# First-order corrections to the rigid-rotor harmonic-oscillator partition function

I take a diatomic ideal gas in one electronic level, whose constant degeneracy cancels from every ratio below. Vibrational and rotational constants are wavenumbers, and $K=J(J+1)$. The internal energy levels are

$$\frac{E_{vJ}}{hc}=\omega_e\left(v+\tfrac12\right)-\omega_ex_e\left(v+\tfrac12\right)^2+\left[B_e-\alpha_e\left(v+\tfrac12\right)\right]K-DK^2 .$$

I put the zero of energy at $v=J=0$ and define

$$\omega=\omega_e-2\omega_ex_e,\quad B_0=B_e-\tfrac12\alpha_e,\quad u=\frac{hc\omega}{kT},\quad y=\frac{hcB_0}{kT},$$

$$x=\frac{\omega_ex_e}{\omega},\qquad \delta=\frac{\alpha_e}{B_0},\qquad \gamma=\frac{B_0}{\omega}.$$

The reference $q_{\rm RRHO}$ has the levels $hc(\omega v+B_0K)$, with its rotational part kept as a sum over $J$. I work to first order in $x$, $\delta$ and $\gamma$ at fixed $u$. Note that $y=\gamma u$.

## Problem 1. Reduce the corrections to averages

**Write $\ln(q/q_{\rm RRHO})$ to first order as averages over the reference levels.**

**Solution.** Subtracting the vibrational energy at $v=0$ leaves

$$\omega_ev-\omega_ex_e(v^2+v)=\omega v-\omega_ex_e\,v(v-1).$$

The rotational constant in level $v$ is $B_0-\alpha_ev$. The energy is therefore the reference energy plus

$$\Delta E=-hc\left[\omega_ex_e\,v(v-1)+\alpha_e vK+DK^2\right].$$

The polynomial levels are unbounded below at large $v$ or $J$. I therefore expand the Boltzmann factor in $\Delta E$ first and extend the sums to infinity afterwards. The factor becomes $e^{-E_{\rm ref}/kT}(1-\Delta E/kT)$, so

$$\ln\frac{q}{q_{\rm RRHO}}=-\frac{\langle\Delta E\rangle}{kT}
=xu\langle v(v-1)\rangle+\delta y\langle v\rangle\langle K\rangle+\frac{hcD}{kT}\langle K^2\rangle .$$

The middle average factorises because vibration and rotation are independent in the reference.

## Problem 2. Vibrational averages

**Find $\langle v\rangle$ and $\langle v(v-1)\rangle$ for the harmonic reference.**

**Solution.** With $t=e^{-u}$ the weights are $(1-t)t^v$. Differentiating $\sum_v t^v=1/(1-t)$ once and twice gives

$$\sum_v v\,t^v=\frac{t}{(1-t)^2},\qquad \sum_v v(v-1)t^v=\frac{2t^2}{(1-t)^3}.$$

I multiply by $1-t$ and write $n=1/(e^u-1)=t/(1-t)$:

$$\langle v\rangle=n,\qquad \langle v(v-1)\rangle=2n^2 .$$

## Problem 3. Rotational averages

**Find the leading forms of $\langle K\rangle$ and $\langle K^2\rangle$ as $y\to0$, for all $J$ or for odd $J$ alone.**

**Solution.** Let the allowed $J$ have spacing $\sigma$, equal to 1 or 2. In the variable $\sqrt y\,J$ the spacing shrinks to zero with $y$, and each sum becomes an integral. Since $dK=(2J+1)\,dJ$,

$$\sum_J(2J+1)K^m e^{-yK}\to\frac1\sigma\int_0^\infty K^me^{-yK}\,dK=\frac{m!}{\sigma y^{m+1}} .$$

The factor $\sigma$ cancels from the averages:

$$y\langle K\rangle\to1,\qquad y^2\langle K^2\rangle\to2 .$$

Because $y=\gamma u$, the departures from these limits vanish with $\gamma$. They multiply terms that are already small, so they do not enter at first order.

## Problem 4. The stretching constant

**Express $D$ through $B_0$ and $\omega$ for a bond with a quadratic potential minimum.**

**Solution.** Let $s$ be the fractional bond extension, $\mu$ the reduced mass and $r_e$ the equilibrium length. The force constant is $\mu(2\pi c\omega)^2$, and $hcB=\hbar^2/(2\mu r_e^2)$. At leading order I need not distinguish $B_e,\omega_e$ from $B_0,\omega$, because their ratios are $1+\delta/2$ and $1+2x$. In units of $hcB$, the elastic plus centrifugal energy is

$$W(s)=\frac{s^2}{4\gamma^2}+\frac{K}{(1+s)^2}=K+\frac{s^2}{4\gamma^2}-2Ks+\dots$$

The minimum lies at $s=4\gamma^2K$, where $W=K-4\gamma^2K^2$. The next centrifugal term, $3Ks^2$, is smaller than this lowering by the factor $12\gamma^2K$. For thermal $K\sim1/y$ that factor is of order $\gamma/u$, so the term is of higher order. Identifying the lowering with $DK^2$ gives

$$D=4\gamma^2B_0=\frac{4B_0^3}{\omega^2},\qquad \frac{hcD}{kT}=\frac{4y^3}{u^2}.$$

## Problem 5. Assemble the partition function

**Combine the four results.**

**Solution.** The three terms of Problem 1 become

$$xu\cdot2n^2,\qquad \delta\cdot n\cdot1,\qquad \frac{4y^3}{u^2}\cdot\frac{2}{y^2}=\frac{8y}{u^2}=\frac{8\gamma}{u}.$$

Hence

$$\boxed{\ln\frac{q}{q_{\rm RRHO}}=\frac{2xu}{(e^u-1)^2}+\frac{\delta}{e^u-1}+\frac{8\gamma}{u}}$$

All three terms are positive for positive $x$, $\delta$ and $\gamma$: each correction lowers levels and so enlarges $q$.

## Problem 6. The extra heat capacity

**Find the molar correction $\Delta C$ to the heat capacity and its high-temperature form.**

**Solution.** The internal heat capacity is $C=R\,\beta^2\,\partial^2\ln q/\partial\beta^2$ with $\beta=1/kT$. Since $u\propto\beta$ while $x$, $\delta$ and $\gamma$ do not depend on temperature, $\Delta C/R=u^2f''(u)$, where $f$ is the boxed expression. With $n'=-n(1+n)$ I obtain

$$\frac{\Delta C}{R}=4xu^2n^2(1+n)\left[u(2+3n)-2\right]+\delta u^2n(1+n)(1+2n)+\frac{16\gamma}{u}.$$

For small $u$, $n=1/u-1/2+u/12+O(u^3)$, and therefore

$$f=\frac{2x+\delta+8\gamma}{u}+\text{constant}+\text{term linear in }u+O(u^2).$$

The second derivative removes the constant and the linear term, which leaves

$$\boxed{\Delta C\simeq\frac{2R\,(2x+\delta+8\gamma)}{u}}$$

This leading form grows in proportion to $T$. It requires small $u$, while $x/u$, $\delta/u$ and $\gamma/u$ must also stay small for the first-order expansion to hold.

## Problem 7. An O₂-like model gas at 2000 K

**Evaluate the corrections for a model of a hot oxidation ambient.**

**Solution.** I use a homonuclear model molecule with assumed constants $\omega_e=$ 1600 cm⁻¹, $\omega_ex_e=$ 12 cm⁻¹, $B_0=$ 1.4 cm⁻¹ and $\alpha_e=$ 0.016 cm⁻¹. I also assume that odd $J$ alone are allowed. The numbers below belong to this model and are not measured properties of O₂.

The definitions give $\omega=$ 1576 cm⁻¹ and $u=$ 1.134, together with $x=$ 0.00761, $\delta=$ 0.0114 and $\gamma=$ 8.88 × 10⁻⁴. The contributions are:

| Correction | in $\ln(q/q_{\rm RRHO})$ | in $\Delta C/R$ |
|---|---|---|
| Anharmonicity | 0.00389 | 0.0245 |
| Vibration-rotation coupling | 0.00542 | 0.0200 |
| Stretching | 0.00627 | 0.0125 |
| Sum | 0.0156 | 0.0570 |

Stretching contributes most to $\ln q$, and anharmonicity contributes most to the heat capacity. The order of the three terms reverses because two derivatives with respect to $u$ weight them differently.

The partition function rises by the factor 1.016. The molar Helmholtz energy shifts by $-RT\ln(q/q_{\rm RRHO})=$ −259 J/mol, and the heat capacity gains 0.474 J/(mol K). The high-temperature form gives 0.495 J/(mol K), which exceeds the full first-order expression by 4.4 percent at this $u$.

How far down in temperature can the high-temperature form replace the full first-order expression? The plot shows both results for $\Delta C/R$ against $T$, with the model constants $\omega_e$, $\omega_ex_e$, $B_0$ and $\alpha_e$ held at the values above. The two curves nearly merge at the hot end, but on cooling the full expression drops well below the straight line of the high-temperature form, which then overestimates the correction severely.

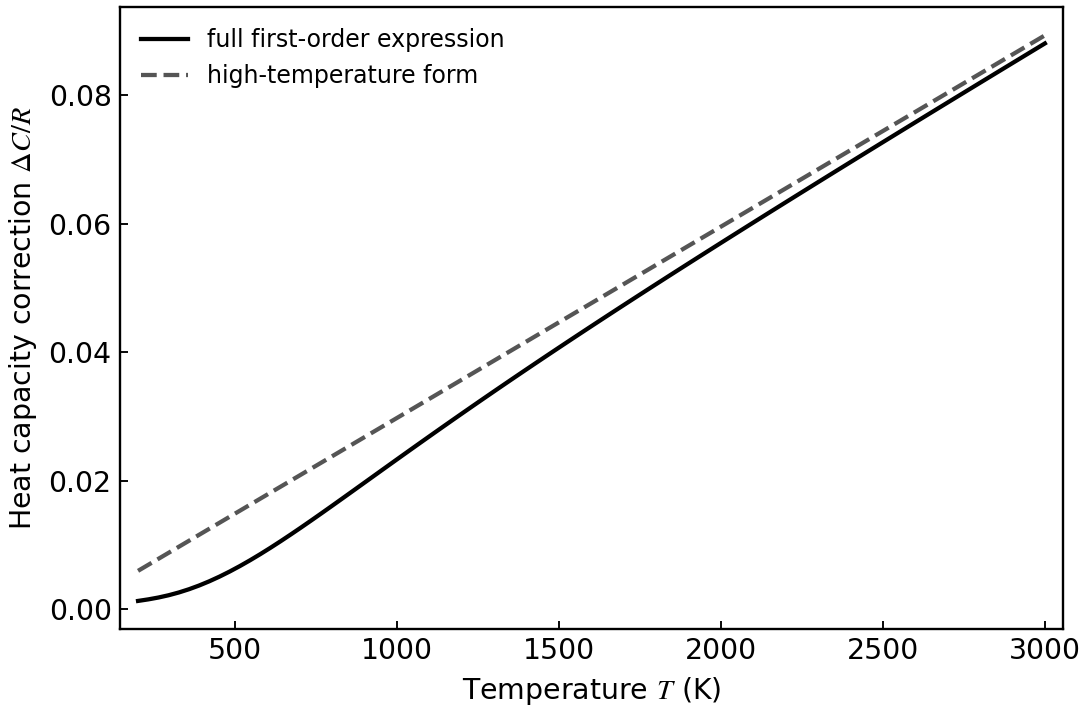

As a check on the truncation, I sum the Boltzmann factors of the unexpanded model levels, with $D=4B_0^3/\omega^2$, over $v\le$ 25 and odd $J\le$ 159. This gives $\ln(q/q_{\rm RRHO})=$ 0.0162. The first-order sum lies below it by 3.8 percent, which is the combined effect of the higher-order terms in this finite set of levels.